\section*{Self-limited trapping over a nitride barrier: the channel as an ideal conductor}

\subsection*{Stack and premises}

A gate, an insulator (thickness $d_d$, permittivity $\varepsilon_d$), an AlGaN barrier ($d_b$, $\varepsilon_b$) and undoped GaN ($\varepsilon_g$) form a planar stack. Charges and capacitances are per unit area, with $C_d=\varepsilon_d/d_d$ and $C_b=\varepsilon_b/d_b$. The elementary charge is $q>0$, and $V_T=kT/q$.

The channel at the AlGaN/GaN interface holds $n$ electrons per unit area. Grounded source and drain fix its Fermi level $E_F$. States at the insulator/AlGaN interface hold the trapped charge $-Q$. The gate voltage $V_G$ is constant from $t=0$, when $Q=0$ and $n=n_0$.

\begin{enumerate}
\item The conduction band edge of the barrier peaks at the insulator, at a height $q\Phi\gg kT$ above $E_F$.
\item The channel stays populated and in equilibrium. Electrons reach the states by thermionic passage over the peak, without tunnelling.
\item A constant fraction of the arriving electrons is captured, and none is emitted again.
\item The channel is an ideal conductor: the height $\mu$ of $E_F$ above the GaN band edge at the heterointerface does not depend on $n$.
\end{enumerate}

Premise 4 is the one to be dropped. Premises 1--3 give the rate equation
\begin{equation}
\frac{dQ}{dt}=J_0\exp\left(-\frac{\Phi-\Phi_0}{V_T}\right),
\label{eq:rate}
\end{equation}
where $J_0$ is the initial trapping current density and $\Phi_0$ the initial value of $\Phi$.

\subsection*{Where the assumption enters}

Let $\sigma$ be the net positive polarisation charge at the heterointerface and $\Delta E_c$ the band offset there. The field vanishes deep in the GaN. By Gauss's law the band edge rises across the barrier by $q(\sigma-qn)/C_b$, so
\begin{equation}
\Phi=\frac{\Delta E_c-\mu(n)}{q}+\frac{\sigma-qn}{C_b}.
\label{eq:peak}
\end{equation}
The peak lies at the insulator for $\sigma>qn$. The electrostatic potential of the trapping plane is $-\Phi$ plus a constant, so neutrality of the stack reads
\begin{equation}
C_d\,(V_G+\Phi-V_0)=qn+Q,
\label{eq:gate}
\end{equation}
where the constant $V_0$ collects work functions and fixed charges.

Define the threshold as the gate voltage at which $n$ takes a fixed reference value, read with $Q$ frozen. Fixing $n$ fixes $\Phi$ through \eqref{eq:peak}, and \eqref{eq:gate} gives
\begin{equation}
\Delta V_{th}=Q/C_d
\label{eq:shift}
\end{equation}
for any function $\mu(n)$. Premise 4 does not enter this step.

During trapping $V_G$ is fixed and $n$ changes. Differentiating \eqref{eq:peak} gives $q\,dn=-C_s\,d\Phi$, with
\begin{equation}
\frac{1}{C_s}=\frac{1}{C_b}+\frac{1}{C_{ch}},\qquad
\frac{1}{C_{ch}}=\frac{1}{q^2}\frac{d\mu}{dn}.
\label{eq:series}
\end{equation}
Differentiating \eqref{eq:gate} gives $C_d\,d\Phi=q\,dn+dQ$. Hence
\begin{equation}
\frac{d\Phi}{dQ}=\frac{1}{C_d+C_s},\qquad
q\frac{dn}{dQ}=-\frac{C_s}{C_d+C_s}.
\label{eq:feedback}
\end{equation}
Trapping lowers $n$, so $\sigma>qn_0$ keeps the peak at the insulator at all later times.

Premise 4 enters in \eqref{eq:feedback}: it sets $1/C_{ch}=0$ and $C_s=C_b$. Then $\Phi-\Phi_0=Q/(C_d+C_b)$. Separating variables in \eqref{eq:rate} and using \eqref{eq:shift},
\begin{equation}
\Delta V_{th}^{(0)}=S_0\ln\left(1+\frac{t}{t_0}\right),\qquad
S_0=V_T\left(1+\frac{C_b}{C_d}\right),\qquad
t_0=\frac{(C_d+C_b)V_T}{J_0}.
\label{eq:ideal}
\end{equation}

\subsection*{First correction}

Keep $\mu(n)$ to first order in $n-n_0$. Then $C_{ch}$ and $C_s$ are constants, evaluated at $n_0$, and the same integration gives
\begin{equation}
\Delta V_{th}^{(1)}=V_T\left(1+\frac{C_s}{C_d}\right)\ln\left(1+\frac{t}{t_1}\right),\qquad
t_1=\frac{(C_d+C_s)V_T}{J_0}.
\label{eq:corrected}
\end{equation}
Compare the two laws at equal $n_0$ and $J_0$. The amplitude and the time constant are both multiplied by $(C_d+C_s)/(C_d+C_b)=1-\delta$, where
\begin{equation}
\delta=\frac{C_b}{C_d+C_b}\,\frac{\eta}{1+\eta},\qquad
\eta=\frac{C_b}{C_{ch}}.
\label{eq:delta}
\end{equation}
The initial rate $J_0/C_d$ of the shift is therefore unchanged. The slope against $\ln t$ at $t\gg t_0$ falls by the fraction $\delta$.

With $\tau=t/t_0$, equation \eqref{eq:corrected} is $(1-\delta)S_0\ln[1+\tau/(1-\delta)]$. Expanding in $\delta$,
\begin{equation}
\Delta V_{th}^{(1)}-\Delta V_{th}^{(0)}
=-\delta\,S_0\left[\ln(1+\tau)-\frac{\tau}{1+\tau}\right]+O(\delta^2).
\end{equation}
The bracket vanishes at $\tau=0$ and has the positive derivative $\tau/(1+\tau)^2$, so the correction is negative for $d\mu/dn>0$. As the channel loses electrons, $\mu$ falls and the band edges rise relative to $E_F$. By \eqref{eq:peak} this adds to the rise of the peak, and capture slows after less charge has been trapped.

\subsection*{The channel capacitance}

Model the channel as one spin-degenerate parabolic subband of mass $m$ in the Hartree approximation, with a hard wall at the heterointerface $z=0$. For the GaN, $z>0$, take the Fang--Howard trial function
\begin{equation}
\psi(z)=\sqrt{b^3/2}\;z\,e^{-bz/2}.
\end{equation}
The kinetic energy of confinement is $\hbar^2b^2/8m$ per electron. The field at depth $z$ is set by the electrons lying deeper:
\begin{equation}
\mathcal{E}(z)=\frac{qn}{\varepsilon_g}\int_z^\infty\psi^2\,dz'
=\frac{qn}{\varepsilon_g}\,e^{-bz}\left(1+bz+\frac{b^2z^2}{2}\right).
\end{equation}
Adding the field energy $\frac12\varepsilon_g\int_0^\infty\mathcal{E}^2dz$ to the kinetic energy gives, per unit area,
\begin{equation}
W=\frac{n\hbar^2b^2}{8m}+\frac{33\,q^2n^2}{32\,\varepsilon_g b},
\qquad\text{with its minimum at}\qquad
b^3=\frac{33\,mq^2n}{8\,\varepsilon_g\hbar^2}.
\end{equation}
The subband energy, measured from the band edge at $z=0$, is the kinetic energy plus the mean Hartree energy. Since $W$ is stationary in $b$, it equals $dW/dn$:
\begin{equation}
E_0=\frac{\hbar^2b^2}{8m}+\frac{33\,q^2n}{16\,\varepsilon_g b}
=\frac{5\hbar^2b^2}{8m}\propto n^{2/3}.
\end{equation}
With the density of states $D=m/\pi\hbar^2$, Fermi--Dirac filling gives $n=DkT\ln[1+e^{(\mu-E_0)/kT}]$, or
\begin{equation}
\mu(n)=E_0(n)+kT\ln\left(e^{n/DkT}-1\right).
\label{eq:mu}
\end{equation}
Using $dE_0/dn=2E_0/3n$ in \eqref{eq:series},
\begin{equation}
\frac{1}{C_{ch}}=\frac{1}{C_w}+\frac{1}{C_q},\qquad
C_w=\frac{32}{55}\,\varepsilon_g b,\qquad
C_q=q^2D\left(1-e^{-n/DkT}\right).
\label{eq:cch}
\end{equation}
Here $C_w$ comes from the motion of the subband in its well and $C_q$ from its filling. Both are positive, so $d\mu/dn>0$.

\subsection*{Size for a recessed barrier}

Take 30 nm of SiO$_2$ on 5 nm of recessed AlGaN at 300 K. The following are assumed model parameters, and all results below belong to this model:
\begin{itemize}
\item relative permittivities of 4 (oxide), 9 (barrier) and 9 (GaN);
\item $m=0.2\,m_e$, with $m_e$ the free electron mass;
\item $n_0=5 \times 10^{12}$ cm$^{-2}$, $\sigma/q=10^{13}$ cm$^{-2}$ and $\Delta E_c=0.4$ eV.
\end{itemize}
Equations \eqref{eq:mu} and \eqref{eq:peak} give $\mu(n_0)=0.309$ eV and $q\Phi_0=23.0\,kT$. Together with $\sigma>qn_0$, this meets premise 1.

The layers have $C_d=0.118$ and $C_b=1.59$ $\mu$F/cm$^2$. At $n_0$ the channel has $b=1.03$ nm$^{-1}$, so $C_w=4.77$, $C_q=12.1$ and $C_{ch}=3.42$ $\mu$F/cm$^2$. The motion of the subband supplies 72\% of $1/C_{ch}$.

By \eqref{eq:series} the channel acts as an extra barrier thickness $\varepsilon_b/C_{ch}=2.33$ nm. The parameter $\eta$ is this thickness divided by $d_b$, so recessing the barrier at fixed $n_0$ increases it. Here
\begin{equation}
\eta=0.466,\qquad \delta=0.296.
\end{equation}
The long-time slope falls from $S_0\ln 10=863$ mV to $608$ mV per decade of time, and $t_1=0.704\,t_0$. Replacing $\eta/(1+\eta)$ by $\eta$ in \eqref{eq:delta} would give the larger value $\delta=0.434$, so the series form of $C_s$ is kept.

\subsection*{What the first correction leaves out}

With the full function \eqref{eq:mu} in \eqref{eq:peak}, use $n$ as the parameter. Equations \eqref{eq:gate}, \eqref{eq:feedback} and \eqref{eq:rate} give
\begin{equation}
\begin{aligned}
Q(n)&=q(n_0-n)+C_d\,[\Phi(n)-\Phi_0],\\
t(n)&=\frac{q}{J_0}\int_n^{n_0}\left[1+\frac{C_d}{C_s(n')}\right]
\exp\left(\frac{\Phi(n')-\Phi_0}{V_T}\right)dn'.
\end{aligned}
\label{eq:full}
\end{equation}
Both $C_w$ and $C_q$ decrease as $n$ falls. By \eqref{eq:feedback} the peak then rises faster with $Q$ than in the linearised model, and the current at a given $Q$ is smaller. For $t>0$, therefore,
\begin{equation}
\Delta V_{th}<\Delta V_{th}^{(1)}<\Delta V_{th}^{(0)},
\end{equation}
where $\Delta V_{th}=Q/C_d$ follows from \eqref{eq:full}. The table compares the three shifts at equal times; $J_0$ cancels from $t/t_0$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$n/n_0$ & $t/t_0$ & $\Delta V_{th}^{(0)}$ (V) & $\Delta V_{th}^{(1)}$ (V) & $\Delta V_{th}$ (V)\\
\hline
$0.98$ & $0.541$ & $0.162$ & $0.150$ & $0.150$\\
$0.9$ & $11.6$ & $0.949$ & $0.755$ & $0.753$\\
$0.7$ & $4130$ & $3.12$ & $2.29$ & $2.26$\\
$0.5$ & $1.69 \times 10^{6}$ & $5.38$ & $3.88$ & $3.77$\\
\hline
\end{tabular}
\end{center}

In the last row the ideal-conductor law \eqref{eq:ideal} exceeds the full solution by 42\%, and the corrected law \eqref{eq:corrected} exceeds it by 2.7\%. Under premises 1--3 and the one-subband model, replacing $C_b$ by $C_s(n_0)$ removes more than nine tenths of the error of premise 4 at each tabulated time.

When does the ideal-conductor law begin to fail, and how long does the first correction hold? The plot shows both laws against $t/t_0$ for the recessed stack above ($d_b=5$ nm, $\delta=0.296$), with the four tabulated values of the full solution as points. The laws start together and separate once $t$ is comparable to $t_0$, reaching slopes of 863 and 608 mV per decade, while the full solution stays just below the corrected law, by only 0.10 V at $t=1.69 \times 10^{6}\,t_0$.

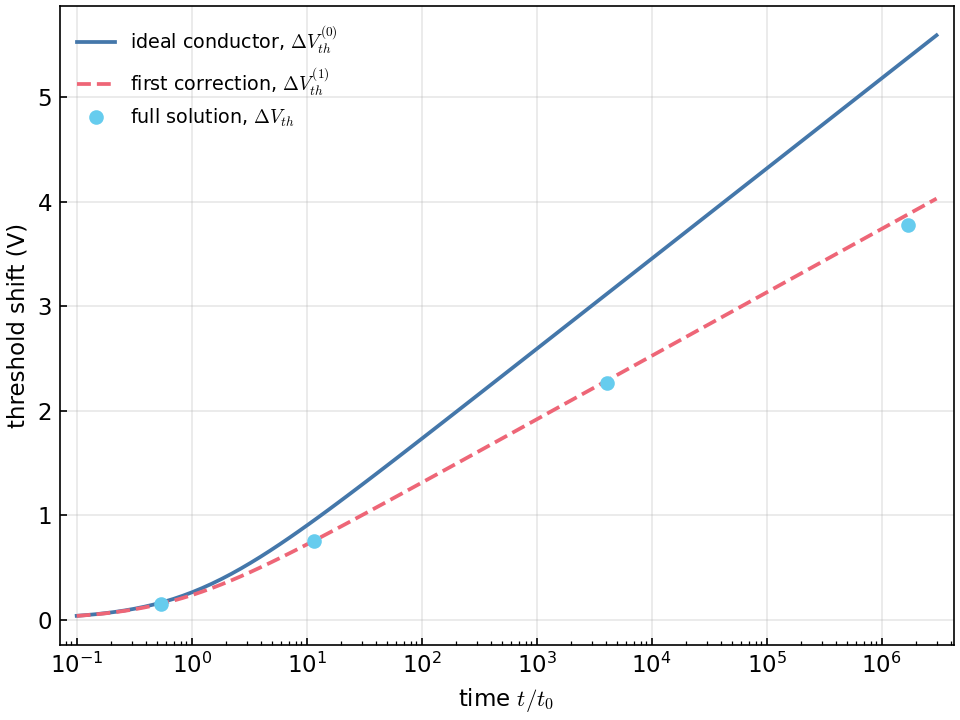

